# Appendix: Lateral repulsion and the pressures at which facets disappear

A cubic crystal bounded by {100} and {111} facets can lose one family when a gas adsorbs on it. The pressure at which this happens follows from Langmuir adsorption, which assumes that adsorbed molecules do not interact. This appendix replaces that assumption by a nearest-neighbour pair energy and derives the shift of the pressure to first order.

## The uncorrected result

Let $\gamma_i$ be the surface excess grand potential per area of facet $i$, with $\gamma_i>0$. In the equilibrium (Wulff) shape, facet $i$ lies at a distance $h_i=c\,\gamma_i$ from the centre, with one constant $c$ for all facets. The crystal is then the set of points with

$$|x|,|y|,|z|\le h_{100},\qquad |x|+|y|+|z|\le\sqrt3\,h_{111}.$$

The octahedron has its vertices at a distance $\sqrt3\,h_{111}$ along the cube axes. The {100} planes cut them off if $\gamma_{100}<\sqrt3\,\gamma_{111}$. The cube has its corners at a distance $\sqrt3\,h_{100}$ along the body diagonals. The {111} planes cut them off if $\gamma_{111}<\sqrt3\,\gamma_{100}$. Both families therefore appear if

$$\frac1{\sqrt3}<\frac{\gamma_{111}}{\gamma_{100}}<\sqrt3 .$$

For molecular adsorption from an ideal gas at pressure $p$,

$$\gamma_i(p)=\gamma_{i0}-N_i k_BT\ln(1+K_ip),\qquad \theta_i=\frac{K_ip}{1+K_ip}.$$

Here $\gamma_{i0}$ belongs to the clean facet, $N_i$ is the number of sites per area, $K_i$ is the adsorption constant and $\theta_i$ is the Langmuir coverage. The {100} facets vanish at the pressure $p_{100}$ where $\sqrt3\gamma_{111}=\gamma_{100}$, and the {111} facets at $p_{111}$ where $\sqrt3\gamma_{100}=\gamma_{111}$.

## Where the assumption enters

Let a facet have $M$ equivalent sites with occupations $n_j=0$ or $1$. Adsorption adds $-k_BT\ln\Xi$ to its grand potential. Without interaction, each site contributes an independent factor:

$$\Xi=\prod_{j=1}^{M}\sum_{n_j=0}^{1}(K_ip)^{n_j}=(1+K_ip)^M .$$

This factorisation is the source of the logarithm in $\gamma_i(p)$. Now let every pair of occupied neighbouring sites cost an energy $w>0$, the same on both facets, and let each site have $z_i$ neighbours. The sum acquires the weight $e^{-V/k_BT}$ with $V=w\sum_{\langle jk\rangle}n_jn_k$, and it no longer factorises.

## The first correction

Expansion of $-k_BT\ln\Xi$ in powers of $w$ at fixed $p$ and $T$ gives

$$-k_BT\ln\Xi=-k_BT\ln\Xi_0+\langle V\rangle_0-\frac{\langle V^2\rangle_0-\langle V\rangle_0^2}{2k_BT}+\dots$$

The averages belong to the system without interaction, in which different sites are independent and $\langle n_jn_k\rangle_0=\theta_i^2$. There are $Mz_i/2$ pairs, so the first-order change is

$$\Delta\gamma_i=\tfrac12N_iz_iw\,\theta_i^2 .$$

The vanishing condition for {100} is $F=\sqrt3\gamma_{111}-\gamma_{100}=0$. Since $d\gamma_i/d\ln p=-N_ik_BT\theta_i$ at zeroth order, linearising $F+\Delta F=0$ about the Langmuir root gives

$$\Delta\ln p_{100}=\frac{w}{2k_BT}\,\frac{\sqrt3N_{111}z_{111}\theta_{111}^2-N_{100}z_{100}\theta_{100}^2}{\sqrt3N_{111}\theta_{111}-N_{100}\theta_{100}},$$

provided that the denominator is not zero. Exchanging the labels 100 and 111 gives $\Delta\ln p_{111}$.

For an fcc crystal with lattice constant $a$ and one site per surface atom, $N_{100}=2/a^2$, $N_{111}=4/(\sqrt3a^2)$, $z_{100}=4$ and $z_{111}=6$. Neighbouring sites are $a/\sqrt2$ apart on both facets. The shifts become

$$\Delta\ln p_{100}=\frac{2w}{k_BT}\,\frac{3\theta_{111}^2-\theta_{100}^2}{2\theta_{111}-\theta_{100}},\qquad
\Delta\ln p_{111}=\frac{6w}{k_BT}\,\frac{\theta_{100}^2-\theta_{111}^2}{3\theta_{100}-2\theta_{111}},$$

each evaluated at its own Langmuir pressure.

When both coverages approach 1, the two shifts behave differently:

- $\Delta\ln p_{100}\to4w/k_BT$, so repulsion multiplies this pressure by $e^{4w/k_BT}$.
- $\Delta\ln p_{111}\to0$. The full layers raise $\gamma_{111}$ by $4\sqrt3\,w/a^2$ and $\gamma_{100}$ by $4w/a^2$. These changes cancel in $\sqrt3\gamma_{100}-\gamma_{111}$.

## The second-order term

Write $n_j=\theta_i+\eta_j$, where $\langle\eta_j\rangle_0=0$ and $\langle\eta_j^2\rangle_0=\theta_i(1-\theta_i)$. Then

$$\frac Vw=\frac{Mz_i\theta_i^2}{2}+z_i\theta_i\sum_j\eta_j+\sum_{\langle jk\rangle}\eta_j\eta_k .$$

The two fluctuating sums are uncorrelated, and so are the terms within each. The second-order change of $\gamma_i$ is therefore

$$\Delta_2\gamma_i=-\frac{N_iw^2}{2k_BT}\left[z_i^2\theta_i^3(1-\theta_i)+\frac{z_i}{2}\theta_i^2(1-\theta_i)^2\right].$$

It vanishes as $\theta_i\to1$, while the first-order term tends to $N_iz_iw/2$.

## Size for a model metal particle in CO

The model is an fcc metal particle in CO at 600 K. All its surface parameters are assumed, so the results belong to the model and are not measured properties of platinum.

| Assumed parameter | Value |
|---|---|
| Lattice constant $a$ | 0.39 nm |
| Clean surface energy $\gamma_{111,0}$ | 1.5 J/m² |
| Clean surface energy $\gamma_{100,0}$ | 1.8 J/m² |
| Adsorption constant $K_{111}$ | 1.0 Pa⁻¹ |
| Adsorption constant $K_{100}$ | 1.5 Pa⁻¹ |
| Pair repulsion $w$ | 0.01 eV |

The clean crystal has $F>0$ and shows {100} facets. Since $K_{111}<K_{100}<2K_{111}$, the coverages obey $\theta_{100}<2\theta_{111}$ at every pressure. The Langmuir form of $F$ then falls steadily with pressure and has a single root,

$p_{100}$ = 2280 Pa.

At this pressure the fraction of empty sites is 4.39 × 10⁻⁴ on {111} and 2.92 × 10⁻⁴ on {100}. With $w/k_BT$ = 0.193, the first-order shift is

$\Delta\ln p_{100}$ = 0.773.

The repulsion thus multiplies the vanishing pressure by 2.17 and moves it to 4940 Pa. Solving $F=0$ numerically with the first- and second-order terms included gives a logarithmic shift of 0.7734, compared with 0.7733 from the linear formula. The two agree to within 1%.

The shape changes accordingly. At the uncorrected pressure of 2280 Pa, the Langmuir surface energies have the ratio $\gamma_{111}/\gamma_{100}$ = 0.577, and the crystal is a complete octahedron. With the first-order repulsion the ratio is 0.628, which lies above $1/\sqrt3$. The {100} facets are still present and shorten the distance from the centre to each octahedron vertex by 8.10%.

With first-order repulsion, the ratio $\gamma_{111}/\gamma_{100}$ reaches $1/\sqrt3$ at a higher pressure than in the Langmuir model. Both ratios are plotted against the CO pressure for the model particle at 600 K, with $w$ = 0.01 eV in the corrected curve. The repulsion raises the ratio throughout the range shown, and between the two crossings only the corrected crystal keeps its {100} facets.

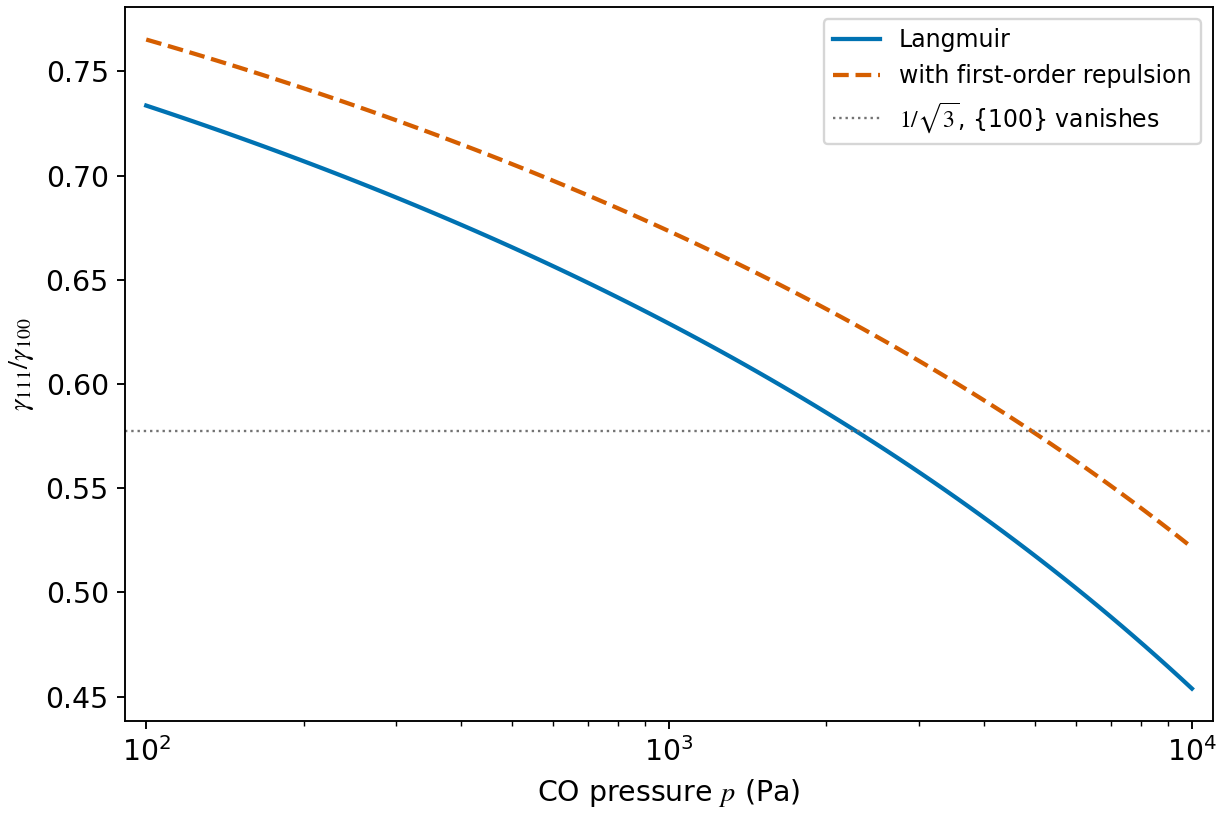

These results rest on an ideal gas, pressure-independent clean surface energies, facets large enough for edge sites to be left out, and equal pair repulsion between nearest neighbours on both facets.